Specific resistance of a low-angle tilt boundary

Lecturer: The system is a model of an epitaxial gold film whose mosaic blocks meet at flat, symmetric tilt boundaries of misorientation θ = 1°. The boundaries are parallel, a distance D apart, and the current runs along their normal. Each boundary is a row of straight edge dislocations, parallel to the tilt axis and equally spaced by h. Their Burgers vectors have length b and point along the boundary normal. Far from the boundary the blocks are unstrained.

Student: And the resistance?

Lecturer: Dislocations of this kind, N of them per unit area of a section perpendicular to the lines, add a resistivity Δρ = K N for this current direction. We take K to be the same for a line in a boundary as for a line elsewhere, as long as the cores stay separate. The wanted quantity is r, the added resistance of one boundary times its area.

Student: Which values go in?

Lecturer: Four assumed ones: b = 0.29 nm, K = 3 × 10⁻²⁵ Ω m³, a core width w = 0.6 nm and D = 500 nm. The results therefore belong to the model and are not measured properties of gold.

WRONG ATTEMPT: the final value below is false

Lecturer: Your attempt ends in a wrong value. Read it out line by line, so that we can find where it turns wrong.

Student: Here it is.

W1. The boundary has 1/h dislocations per unit length, so r = K/h.
W2. The spacing is h = b/(2 sin(θ/2)), so r = 2 sin(θ/2) K/b.
W3. For a small angle 2 sin(θ/2) ≈ θ, so r ≈ Kθ/b.
W4. The misorientation is 1 degree, so θ = 1 and r ≈ 1.03 × 10⁻¹⁵ Ω m².

The units are right, because an angle has no dimension. Doubling the angle doubles r, as W3 demands. I see nothing wrong.

Lecturer: Neither check can see this error. A false pure number leaves the dimensions intact, and a constant false factor cancels from the ratio of two angles.

THE SYMPTOM

Lecturer: Run W1 backwards. Which spacing belongs to your r?

Student: h = K/r = 0.290 nm. That is one Burgers vector.

Lecturer: The assumed core width is 0.6 nm. Your dislocations overlap, while the law Δρ = K N was applied on the premise that they are separate. The answer contradicts its own premise.

Student: Then perhaps the premise fails at 1°, and my arithmetic is sound.

Lecturer: Test that with W2, which contains no small-angle step. Evaluate the sine at 1°.

Student: I get h = 16.6 nm, or 57.3 Burgers vectors. Those cores are separate.

Lecturer: So W2 and W4 give different spacings for the same boundary. The premise of separate cores holds for the spacing from W2, and the fault lies after W2.

Student: Then blame W3. It has an approximation sign in it, and W4 merely inserts a number.

Lecturer: An error of approximation in W3 must fade as the angle shrinks. Divide the value from your W4 by the value from W2, first at 1° and then at 0.1°.

Student: The ratio is 57.297 at 1° and 57.296 at 0.1°. It hardly moves.

Lecturer: For an angle of x degrees the ratio is x/(2 sin(πx/360)), where the argument of the sine is now in radians. As x → 0 it tends to 180/π, not to 1. A limit other than 1 rules out an error of approximation, and the value 180/π is the factor that degrees inserted for radians would give.

THE FAULTY LINE

Lecturer: The faulty line is W4. W3 holds for θ in radians, and W4 inserts the number of degrees.

Student: I object. If an angle is a pure number, why should the formula care which unit I use?

Lecturer: Because the degree is itself a pure number, π/180. The statement "θ is 1 degree" means θ = 1 × π/180 = 0.017453. Writing θ = 1 drops the factor π/180.

Student: Yet the sine accepted degrees without complaint.

Lecturer: You evaluated the sine of an angle stated in degrees, so the conversion was part of the evaluation. In W3 the sine is gone, and the conversion has to be written out.

Student: Where does the radian enter W3 in the first place?

Lecturer: Draw a circle of radius H and mark two radii at an angle θ. The chord between their ends is 2 sin(θ/2) H. The arc is Hθ with θ in radians, because the radian measure is defined as arc divided by radius. W3 replaces the chord by the arc. With x degrees the same arc is Hπx/180, not Hx.

THE MENDED DERIVATION

Student: Then derive it again from the start. I copied W2, and I want to see why the half-angle appears.

Lecturer: Take a vector of length H in the boundary, perpendicular to the dislocation lines, with H a whole number of spacings. Let x point along the boundary normal and y along this vector, so that the vector is (0, H). Relative to a common reference lattice, one block is turned by +θ/2 and the other by −θ/2. Referred back to the reference lattice, the vector has two images, one from each block:

(−H sin(θ/2), H cos(θ/2)) and (H sin(θ/2), H cos(θ/2)).

Student: Their y components agree.

Lecturer: So the gap between their ends lies along the normal and has the length 2 sin(θ/2) H. With unstrained blocks, this gap is the sum of the Burgers vectors of the lines that H crosses. There are H/h of them, each of length b along the normal:

(H/h) b = 2 sin(θ/2) H, hence 1/h = 2 sin(θ/2)/b.

Student: The split into two halves was your choice. Suppose I leave one block fixed and turn the other by the whole θ.

Lecturer: Then the images are (0, H) and (−H sin θ, H cos θ). The squared gap is

H² [sin²θ + (1 − cos θ)²] = 2 (1 − cos θ) H² = 4 sin²(θ/2) H².

The length is the same, so the spacing does not depend on the split.

Student: Now the resistance. You gave a resistivity for a density of dislocations, but a boundary is a plane. What is the density of a plane?

Lecturer: Use a block of film that contains one boundary. Its length along the current is D. In the section perpendicular to the lines it measures D by H and contains H/h lines, so

N = (H/h)/(D H) = 1/(h D).

The added resistivity is Δρ = K/(h D). For a boundary area A the added resistance is Δρ D/A = K/(h A). Multiplying by A gives

r = K/h = 2 sin(θ/2) K/b.

Student: D has vanished. Should closer boundaries not make each one more resistive?

Lecturer: Not under these premises. A smaller D raises N as 1/D, but the length over which Δρ acts shrinks as D. The film resistivity depends on D through Δρ = r/D, while r belongs to the single boundary.

Student: And the small-angle form?

Lecturer: The series is 2 sin(θ/2) = θ − (θ/2)³/3 + …, with θ in radians. Keeping the first term gives

r ≈ Kθ/b, with θ = πx/180 for x degrees.

For our boundary the sine form gives r = 1.81 × 10⁻¹⁷ Ω m², and the small-angle form gives 1.81 × 10⁻¹⁷ Ω m². The small-angle form is too large by 0.0013 %.

Student: So W3 was innocent. How far can I raise the angle before the premise of separate cores really does fail?

Lecturer: The cores touch when h = w, that is, when 2 sin(θ/2) = b/w. With the assumed core width this happens at θ = 28.0°. The derivation covers smaller angles, and our 1° boundary is among them.

The spacing h is plotted here against the misorientation, with b = 0.29 nm and w = 0.6 nm held fixed. The mended curve stays above the core width until θ reaches 28.0°, whereas the curve from your W4, with degrees inserted for radians, falls below it already at 0.483°.

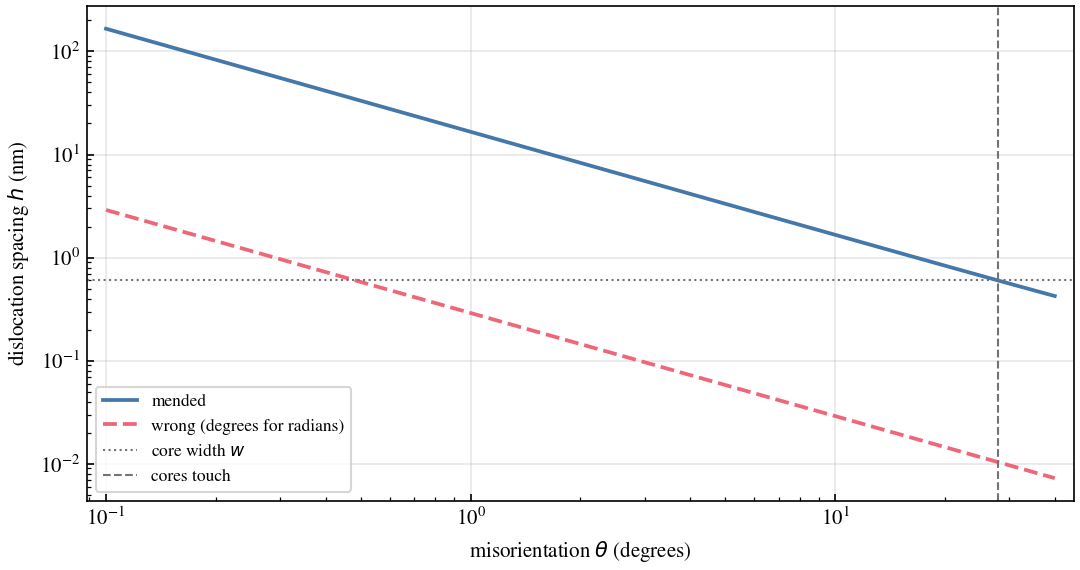

THE SIZE OF THE ERROR

Lecturer: Now put the two results side by side for the 1° boundary.

Spacing h: wrong 0.290 nm; mended 16.6 nm.
Product r: wrong 1.03 × 10⁻¹⁵ Ω m²; mended 1.81 × 10⁻¹⁷ Ω m².
Added film resistivity r/D: wrong 2.07 × 10⁻⁹ Ω m; mended 3.61 × 10⁻¹¹ Ω m.

Student: So my r is too large by a factor of 57.3.

Lecturer: Yes, and the added resistivity by the same factor, since both are divided by the same D. In absolute terms, the slip adds 1.02 × 10⁻¹⁵ Ω m² to each boundary.

Student: One last defence. Suppose K were unknown and I obtained it from a measured r, again with degrees in W3. My K would absorb the factor, and my predictions for other small angles would come out right.

Lecturer: For other small-angle boundaries they would, because the same factor enters once in the fit and once in the prediction. But your fitted constant would be K′ = r b/x with x = 1, which is 5.24 × 10⁻²⁷ Ω m³ instead of 3 × 10⁻²⁵ Ω m³. Now use it for dislocations counted directly, through Δρ = K′N. No angle enters there, so nothing cancels the factor.

Student: And the added resistivity comes out too small by a factor of 57.3.

Lecturer: So the slip changes its direction. With K given, it makes the boundary too resistive; with K fitted, it makes the counted dislocations too weak. Writing θ = πx/180 before W3 is used removes both errors.

Student: Then my corrected last line reads: θ = 1 × π/180 = 0.017453, so r ≈ Kθ/b = 1.81 × 10⁻¹⁷ Ω m².

Lecturer: And the backward check now agrees with the premise: K/r = 16.6 nm, which exceeds the core width of 0.6 nm.